# Collisionless Simon–Hoh instability: sign of the drift and spoke speed

## Statement

Take a planar model of a magnetron gap: $x$ points towards the target, $y$ along the racetrack, and $\mathbf B=B\hat{\mathbf z}$ with $B>0$. The field $\mathbf E=E\hat{\mathbf x}$ is uniform and the density is $n=n_0e^{x/L}$, where $L$ may have either sign. The premises are:

- Electrons are collisionless, magnetised and without inertia, at uniform temperature $T$ (in energy units).
- Ions have charge $+e$ and mass $M$. They are cold, collisionless and unmagnetised, and their background is held at rest.
- Perturbations are small, electrostatic and quasineutral, vary as $e^{i(ky-\omega t)}$ with $k>0$, and do not depend on $x$.

With $c_s^2=T/M$, $\omega_E=-kE/B$ and $\omega_*=-kT/(eBL)$,

$$\frac{k^2c_s^2}{\omega^2}=\frac{\omega_*}{\omega-\omega_E}.$$

A mode grows if and only if $4\omega_E\omega_*>k^2c_s^2$, that is,

$$\frac{E}{L}>\frac{eB^2}{4M},$$

which requires $\mathbf E\cdot\nabla n>0$. Its phase velocity and growth rate are

$$v=-\frac{eBL}{2M},\qquad \gamma=k\sqrt{\frac{eEL}{M}-\left(\frac{eBL}{2M}\right)^2}.$$

If this mode is taken as the seed of a spoke, the seed's rotation speed scales as $1/M$ at fixed $B$ and $L$.

## Wrong attempt

**This attempt is wrong; its conclusion must not be used.**

The steady electron drift is $\mathbf E\times\mathbf B/B^2$. With $\hat{\mathbf x}\times\hat{\mathbf z}=+\hat{\mathbf y}$ it is $+E/B$ along $y$, so $\omega_E=+kE/B$. The other terms are as in the statement. With $u=\omega/k$ the dispersion relation becomes

$$u^2+\frac{eBL}{M}u-\frac{eEL}{M}=0,$$

$$u=-\frac{eBL}{2M}\pm\sqrt{\left(\frac{eBL}{2M}\right)^2+\frac{eEL}{M}}.$$

For $EL>0$ both roots are real. The attempt concludes that growth needs $\mathbf E\cdot\nabla n<0$, and that a gap with $\mathbf E\cdot\nabla n>0$ carries only steady waves. It takes the faster one, which for $L>0$ has the minus sign, as the rotating pattern.

## Symptom

The attempt places the instability where $\mathbf E$ opposes $\nabla n$. One such field is $E=-T/(eL)$. The electron momentum balance is

$$0=-en(\mathbf E+\mathbf v\times\mathbf B)-T\nabla n.$$

For this field the electric and pressure forces cancel, so the electron fluid has no drift across $\mathbf B$. The diamagnetic drift is $v_*=\omega_*/k=-T/(eBL)$, and the attempt's electric drift is $E/B=-T/(eBL)$ too. Their sum is $2v_*$, not zero.

## Faulty line

The faulty line is $\hat{\mathbf x}\times\hat{\mathbf z}=+\hat{\mathbf y}$. In right-handed axes $\hat{\mathbf x}\times\hat{\mathbf z}=-\hat{\mathbf y}$, so the steady drift is $-E/B$. It now cancels $v_*$ in the test above.

## Mended derivation

**Electrons.** The perturbed field $-ik\phi\,\hat{\mathbf y}$ gives the drift $v_{1x}=-ik\phi/B$. In uniform $\mathbf B$ and $T$ the diamagnetic flux has no divergence, and neither has the electric drift velocity. Linearised continuity is therefore

$$-i(\omega-\omega_E)n_1+v_{1x}\frac{n}{L}=0,$$

$$\frac{n_1}{n}=\frac{e\phi}{T}\,\frac{\omega_*}{\omega-\omega_E}.$$

**Ions.** Momentum gives $v_{1y}=ek\phi/(M\omega)$, and continuity gives

$$\frac{n_1}{n}=\frac{kv_{1y}}{\omega}=\frac{e\phi}{T}\,\frac{k^2c_s^2}{\omega^2}.$$

**Quasineutrality.** Equating the two densities gives the stated dispersion relation. In terms of $u=\omega/k$ the temperature cancels:

$$u^2+\frac{eBL}{M}u+\frac{eEL}{M}=0.$$

The roots are complex when $eEL/M>(eBL/2M)^2$. Division by $eL^2/M>0$ gives the stated threshold. The real part of $u$ is $v$, and $k$ times the positive imaginary part is $\gamma$. When $4\omega_E\omega_*/(k^2c_s^2)\to\infty$, the ratio of $\gamma$ to $kc_s\sqrt{\omega_E/\omega_*}$ tends to 1.

## Size of the error: Al⁺ against W⁺

The model gap has assumed values $B=$ 50 mT, $E=$ 10 V/cm, $L=$ 1 cm and wavelength 1 cm. The ion masses are 26.98 amu for Al⁺ and 183.84 amu for W⁺. The ratio $4ME/(eB^2L)$, which must exceed 1 for growth, is 44.7 for Al⁺ and 305 for W⁺, so both are unstable.

| Quantity | Al⁺ | W⁺ | Al⁺/W⁺ |
|---|---|---|---|
| Correct speed (m/s) | 894 | 131 | 6.81 |
| Correct growth rate (s⁻¹) | 3.72 × 10⁶ | 1.44 × 10⁶ | 2.59 |
| Wrong speed (m/s) | 6940 | 2430 | 2.86 |
| Wrong growth rate (s⁻¹) | 0 | 0 | – |

All speeds are towards $-y$. The sign error removes the growth and overstates the speed by a factor of 7.76 for Al⁺ and 18.5 for W⁺. It also lowers the speed ratio of the two ions from the mass ratio 6.81 to 2.86.

The plot below shows the correct speed and that of the wrong attempt against ion mass, with $B=$ 50 mT, $E=$ 10 V/cm and $L=$ 1 cm held fixed. The correct speed falls as $1/M$, while the wrong one lies above it and falls more slowly, so the factor between them grows with the ion mass.

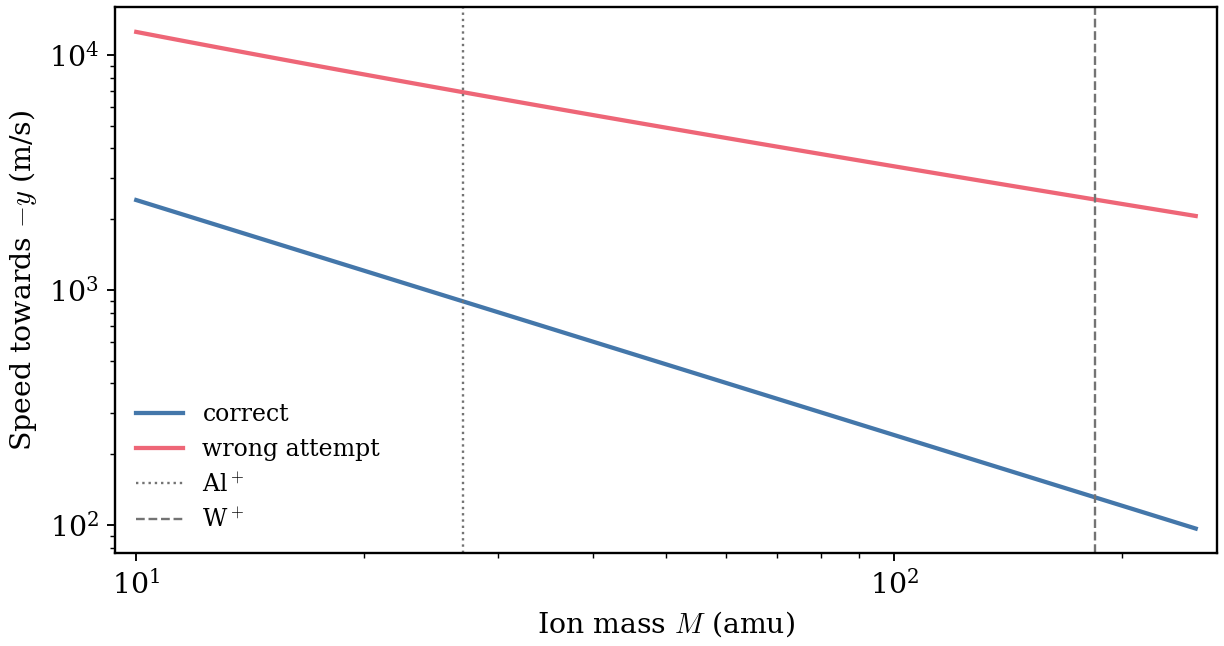

